# What if the faces are not free?

**Student:** In resonant ultrasound spectroscopy you expand the displacement in monomials $x^l y^m z^n$. They satisfy no boundary condition, yet you claim the resonances of a free block. Where do the free faces come in?

**Lecturer:** In the functional. For a real amplitude $u_i$ at angular frequency $\omega$, with density $\rho$ and repeated indices summed,
$$\mathcal L=\tfrac12\int_V\left(\rho\omega^2u_iu_i-C_{ijkl}\,\partial_ju_i\,\partial_lu_k\right)dV .$$
With $\sigma_{ij}=C_{ijkl}\,\partial_lu_k$ and outward normal $n_j$, integration by parts gives
$$\delta\mathcal L=\int_V(\rho\omega^2u_i+\partial_j\sigma_{ij})\,\delta u_i\,dV-\oint\sigma_{ij}n_j\,\delta u_i\,dS .$$
Since $\delta u_i$ is arbitrary on the surface, stationarity itself demands $\sigma_{ij}n_j=0$. In the basis it reads $\Gamma a=\omega^2Ea$, where $a\cdot\Gamma\cdot a=\int C_{ijkl}\,\partial_ju_i\,\partial_lu_k\,dV$ and $a\cdot E\cdot a=\int\rho u_iu_i\,dV$. The assumption is that $\mathcal L$ has no surface energy.

**Student:** But something holds the block. Then you solved the wrong problem.

**Lecturer:** So add the holder. Let identical massless, frictionless pads on rigid backing cover the two $z$ faces, with normal stiffness $\kappa$ per area. Then $\mathcal L$ gains $-\tfrac12\kappa\int u_z^2\,dS$ over those faces, where now $\sigma_{zz}n_z=-\kappa u_z$. The matrix becomes $\Gamma+K$, with $a\cdot K\cdot a=\kappa\int u_z^2\,dS$. Multiply from the left by a free mode $a_0$ of frequency $\omega_0$:
$$(\omega^2-\omega_0^2)\,a_0\cdot E\cdot a=a_0\cdot K\cdot a .$$
For a nondegenerate mode $a\to a_0$ as $\kappa\to0$, so to first order
$$\omega^2-\omega_0^2=\frac{a_0\cdot K\cdot a_0}{a_0\cdot E\cdot a_0}.$$

**Student:** Fine, but how large is it?

**Lecturer:** Take a model orthorhombic silicide block, edges $L_i$ along the crystal axes, origin at the centre. Of its nine constants, six enter the trial field $u=(a_1x,\,a_2y,\,a_3z)$, because its shear strains vanish. This is the linear part of one of the eight parity blocks, and the pads preserve the three mirror planes. With $b_i=L_ia_i$ and Voigt constants $C_{ij}$, the free problem is
$$\sum_j\frac{12\,C_{ij}}{\rho L_iL_j}\,b_j=\omega_0^2b_i ,$$
and the pads give
$$\omega^2-\omega_0^2=\frac{6\kappa p}{\rho L_3},\qquad p=\frac{b_3^2}{b_1^2+b_2^2+b_3^2}.$$

All inputs are assumed:

| Quantity | Value |
|---|---|
| $C_{11},C_{22},C_{33}$ | 320, 250, 280 GPa |
| $C_{12},C_{13},C_{23}$ | 100, 120, 90 GPa |
| $L_1,L_2,L_3$ | 2, 2.5, 3 mm |
| $\rho$ | 6000 kg/m³ |
| $\kappa$ | 10 GPa/m |

The lowest of the three Ritz frequencies is 1.05 MHz, with $p=$ 0.805. The pads raise it by the fraction $(\omega^2-\omega_0^2)/(2\omega_0^2)=$ 3.06 × 10⁻⁵, or 32.3 Hz.

**Student:** So I can ignore it?

**Lecturer:** That depends on the accuracy you want in $C_{33}$. In this basis $K$ has one entry, $\kappa VL_3/2$, and it adds to $\Gamma_{33}=VC_{33}$. All three frequencies are therefore those of a free block with $C_{33}+\kappa L_3/2$. Fit them as free, with the other constants fixed at their true values, and $C_{33}$ comes out too high by 15.0 MPa, a fraction 5.36 × 10⁻⁵.

The first-order rise of the lowest frequency agrees with the full Ritz result, found from $C_{33}+\kappa L_3/2$ in the same basis, at the assumed $\kappa=$ 10 GPa/m, and the two part only for far stiffer pads. Both are plotted against $\kappa$, with the elastic constants, edges and density held at their values in the table. At the stiff end the full result levels off, while the first-order estimate keeps growing in proportion to $\kappa$.

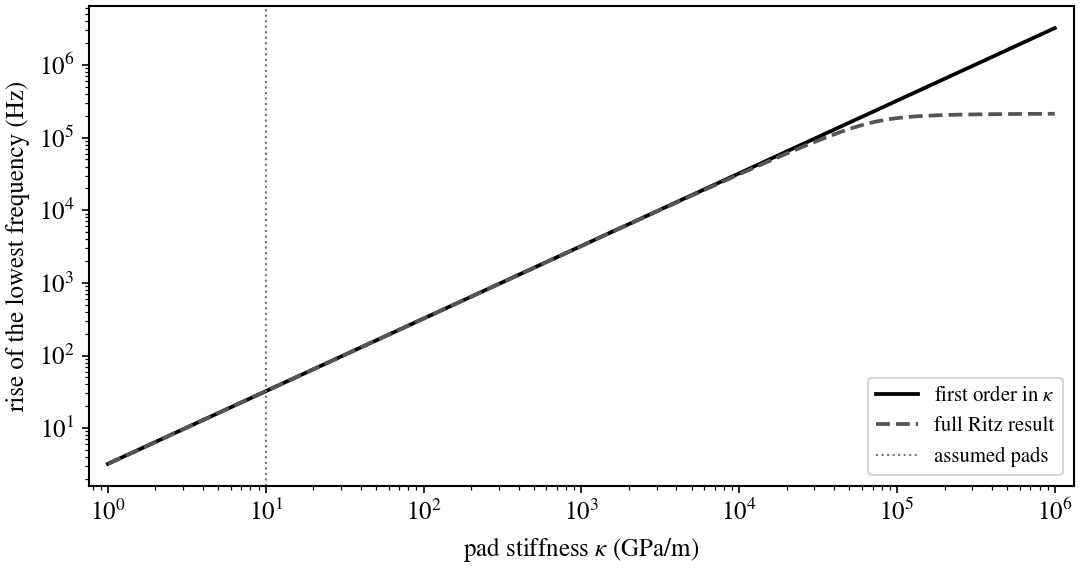

